# When does the Debye integral hold, and how far does the focus move?

**Question.** I have a phase zone plate of radius 60 µm that focuses light of wavelength 400 nm at a design distance of 1 mm. The Debye integral puts the brightest axial point exactly at the geometrical focus. A direct diffraction integral puts it nearer to the plate. What condition does the Debye integral need, and what is the leading formula for the shift? I would like every step, including why one field component is enough.

---

**Answer.** For a uniform converging wave of low aperture, the condition is

$$N=\frac{a^2}{\lambda f}\gg 1 ,$$

and the axial maximum lies closer to the aperture than the geometrical focus by the leading relative amount $12/(\pi^2N^2)$. Here $a$ is the aperture radius, $f$ the distance from aperture to focus, and $N$ the Fresnel number.

## Premises and conventions

1. The plate lies at $z=0$ and the light travels in vacuum towards $+z$. The time factor is $e^{-i\omega t}$, and $k=2\pi/\lambda$.
2. The plate is ideal and thin, and is lit at normal incidence by a plane wave polarised along $x$. It transmits uniformly and imposes the phase of a converging spherical wave, modulo $2\pi$. At radius $\rho<a$ in the plane $z=0$,
$$E_x=E_0\,e^{-ik(\sqrt{f^2+\rho^2}-f)},\qquad E_y=0 .$$
Both components vanish for $\rho>a$.
3. The field in $z>0$ is outgoing.
4. The aperture is low, $a^2\ll f^2$. The observation points satisfy $a^2\ll z^2$ and $kz\gg1$.

## Why one component is enough on the axis

Each Cartesian component obeys the Helmholtz equation, so its values at $z=0$ determine it in $z>0$. Hence $E_y=0$ everywhere there. The values of $E_x$ at $z=0$ are rotationally symmetric, so $E_x$ stays so, and $\partial_xE_x=0$ on the axis. Then $\nabla\cdot\mathbf E=0$ gives $\partial_zE_z=0$ on the axis. Since an outgoing field vanishes as $z\to\infty$, $E_z=0$ there. The axial intensity, taken as $|\mathbf E|^2$, is therefore $|E_x|^2$.

## The axial field

The first Rayleigh–Sommerfeld formula reads

$$E_x(P)=-\frac1{2\pi}\frac{\partial}{\partial z}\int E_x(\boldsymbol\rho,0)\,\frac{e^{ikR}}{R}\,d^2\rho ,$$

with $R$ the distance from the aperture point to $P$. The derivative of the kernel is

$$\frac{\partial}{\partial z}\frac{e^{ikR}}R=\frac zR\left(ik-\frac1R\right)\frac{e^{ikR}}R\simeq\frac{ik}{z}e^{ikR},$$

where $kR\gg1$ removes $1/R$ beside $ik$, and the low aperture allows $R\simeq z$ in the amplitude.

The phase needs more care. On the axis $R=\sqrt{z^2+\rho^2}$, and

$$R-\sqrt{f^2+\rho^2}+f=z+\frac{\rho^2}2\left(\frac1z-\frac1f\right)-\frac{\rho^4}8\left(\frac1{z^3}-\frac1{f^3}\right)+\dots$$

Near the focus put $\delta=z-f$ and $w=N\delta/f$. To first order in $\delta/f$, the quartic term contributes at most the phase $\tfrac{3\pi}{4}(a/f)^2|w|$. This is small at bounded $w$ because $a^2\ll f^2$, so I drop it.

With $t=\rho^2/a^2$ and $ka^2/(2f)=\pi N$, the integral becomes

$$E_x(z)=-i\pi N\,\frac fz\,E_0e^{ikz}\int_0^1e^{i\varphi t}\,dt,\qquad \varphi=\pi N\left(\frac fz-1\right).$$

The remaining integral is elementary:

$$\int_0^1e^{i\varphi t}dt=e^{i\varphi/2}\,\frac{\sin(\varphi/2)}{\varphi/2}.$$

At $z=f$ it equals 1, so the intensity there is $I_f=\pi^2N^2|E_0|^2$, and

$$\boxed{\frac{I(z)}{I_f}=\left(\frac fz\right)^2\left[\frac{\sin(\varphi/2)}{\varphi/2}\right]^2}\tag{1}$$

## What the Debye integral changes

The Debye integral replaces each spherical wavelet by a plane wave near the focus. It expands $R$ to first order in the displacement from the focus and holds the amplitude factor at its focal value.

For a displacement $\delta$ along the axis and $r$ across it, an aperture point at azimuth $\psi$ relative to the displacement gives

$$R\simeq\sqrt{f^2+\rho^2}+\delta\cos\theta-r\sin\theta\cos\psi,\qquad \tan\theta=\frac{\rho}{f}.$$

At low aperture $\cos\theta\simeq1-\rho^2/(2f^2)$ and $\sin\theta\simeq\rho/f$. The azimuthal average of $e^{-ikr\sin\theta\cos\psi}$ is the Bessel function $J_0(kr\sin\theta)$. With $v=kar/f$, the Debye intensity of $E_x$ is therefore

$$\frac{I_D}{I_f}=\left|\int_0^1J_0(v\sqrt t)\,e^{-i\pi wt}\,dt\right|^2 .\tag{2}$$

On the axis this is $[\sin(\pi w/2)/(\pi w/2)]^2$, which is symmetric about the focus and has its maximum at $w=0$.

Now compare it with the paraxial integral before the Debye step. There

$$R\simeq z+\frac{\rho^2+r^2-2\rho r\cos\psi}{2z}.$$

The term in $r^2$ gives a factor of modulus one. Since $z/f=1+w/N$, the rest gives

$$\frac{I_x}{I_f}=\frac1{(1+w/N)^2}\left|\int_0^1J_0\!\left(\frac{v\sqrt t}{1+w/N}\right)\exp\!\left(\frac{-i\pi wt}{1+w/N}\right)dt\right|^2 .\tag{3}$$

**Large $N$ is sufficient.** For bounded $v$ and $w$, the integrand in (3) tends uniformly to that in (2) as $N\to\infty$, and the prefactor tends to 1. The two intensities then agree throughout that focal region.

**Large $N$ is also necessary** if the central axial lobe is to be reproduced. Debye places its first axial zeros at $w=\pm2$. Equation (1) has them at $\varphi=\pm2\pi$, that is, at $f/z=1\pm2/N$, so

$$w_-=-\frac{2N}{N+2},\qquad w_+=\frac{2N}{N-2}\quad(N>2).$$

Their distances from the focus differ from Debye's by the fractions $2/(N+2)$ and $2/(N-2)$ of the Debye distance. Both are small when, and only when, $N\gg1$. For $N\le2$, equation (1) has no first zero at finite distance beyond the focus.

The comparison of the first axial zeros is extended here to the whole central lobe, with the Debye intensity and equation (1) plotted against $w$ for $N=$ 9, the value for your plate, and for $N=$ 30. At the smaller $N$ the near zero moves towards the focus, the far zero moves away from it, and the maximum lies slightly on the aperture side, at $w<0$. At the larger $N$ the curve is closer to Debye's symmetric one.

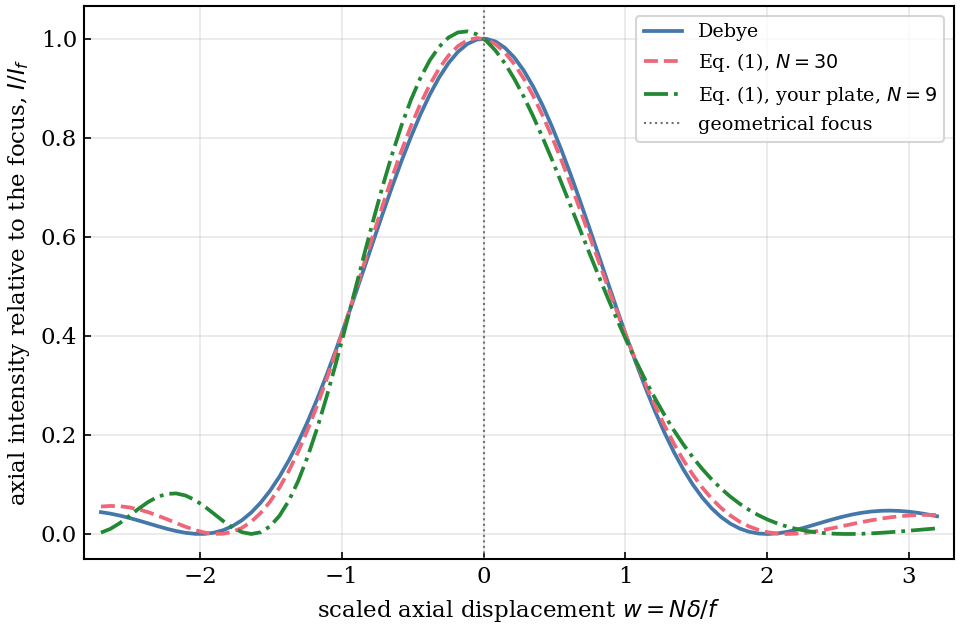

## Where the maximum lies

Write $f/z=1+\varepsilon$, $\beta=\pi N/2$ and $x=\beta\varepsilon=\varphi/2$. Equation (1) becomes $I/I_f=g^2$ with

$$g=(1+\varepsilon)\frac{\sin\beta\varepsilon}{\beta\varepsilon},\qquad
\frac{d\ln g}{d\varepsilon}=\frac1{1+\varepsilon}+\beta\cot\beta\varepsilon-\frac1\varepsilon .$$

Setting the derivative to zero and dividing by $\beta$ gives

$$h(x)\equiv\frac1x-\cot x=\frac1{\beta+x}.\tag{4}$$

**Direction.** Positive $z$ means $x>-\beta$, so the right side of (4) is positive. The function $h$ is odd, and $h'=1/\sin^2x-1/x^2>0$ on $(0,\pi)$, where it rises from 0 to infinity. The right side falls with $x$, so there is one root in $(0,\pi)$. There is none at negative $x$ in the central lobe. The derivative of $\ln g$ changes from positive to negative at the root, which makes it a maximum. It has $\varepsilon>0$, hence $z<f$: the shift is towards the aperture.

**No side lobe is higher.** For $x\ge\pi$, $|g|\le1/x+1/\beta\le1/\pi+2/(\pi N)$. For $x\le-\pi$, $|g|\le1/\pi$. The central maximum exceeds $g(0)=1$, so it is the highest value of (1) whenever $N>2/(\pi-1)$.

**Size.** Near zero, $h(x)=x/3+x^3/45+\dots$. Put $x=y/\beta$ and $p=1/\beta^2$. Multiplying (4) by $\beta+x$ gives

$$(1+py)\left(\frac y3+\frac{py^3}{45}+\dots\right)=1 .$$

At $p=0$ the solution is $y=3$. The derivative of the left side with respect to $y$ is then $1/3$, not zero, so the implicit function theorem gives $y=3+cp+\dots$. The terms of order $p$ require

$$\frac c3+3+\frac{27}{45}=0\quad\Rightarrow\quad c=-\frac{54}5 .$$

The relative shift follows from $z=f/(1+\varepsilon)$ and $\varepsilon=py$:

$$\frac{f-z_{\max}}f=\frac{py}{1+py}=3p-\left(\frac{54}5+9\right)p^2+\dots$$

Inserting $p=4/(\pi^2N^2)$,

$$\boxed{\frac{f-z_{\max}}f=\frac{12}{\pi^2N^2}\left[1-\frac{132}{5\pi^2N^2}+\dots\right]}\tag{5}$$

The leading term is the stated result. Measured against the Debye distance $2f/N$ from focus to first zero, the leading shift is $6/(\pi^2N)$. It vanishes as $N\to\infty$, in agreement with the Debye limit.

## Your zone plate

For $a=$ 60 µm, $\lambda=$ 400 nm and $f=$ 1 mm, the Fresnel number is $N=$ 9. The results for the ideal plate are:

| Quantity | Value |
|---|---|
| Leading shift, $12f/(\pi^2N^2)$ | 15.0 µm |
| Shift with the next term of (5) | 14.5 µm |
| Shift from the numerical root of (4) | 14.5 µm |
| Leading shift divided by $2f/N$ | 0.0675 |
| Departure of the near zero, $2/(N+2)$ | 18.2 % |
| Departure of the far zero, $2/(N-2)$ | 28.6 % |

The premises can be checked with the same data: $a/f=$ 0.0600, $kf=$ 1.57 × 10⁴, and the dropped quartic phase at the maximum is 0.00114 rad at the rim.

The brightest point thus lies 14.5 µm closer to the plate than the geometrical focus, at $z=$ 985.5 µm.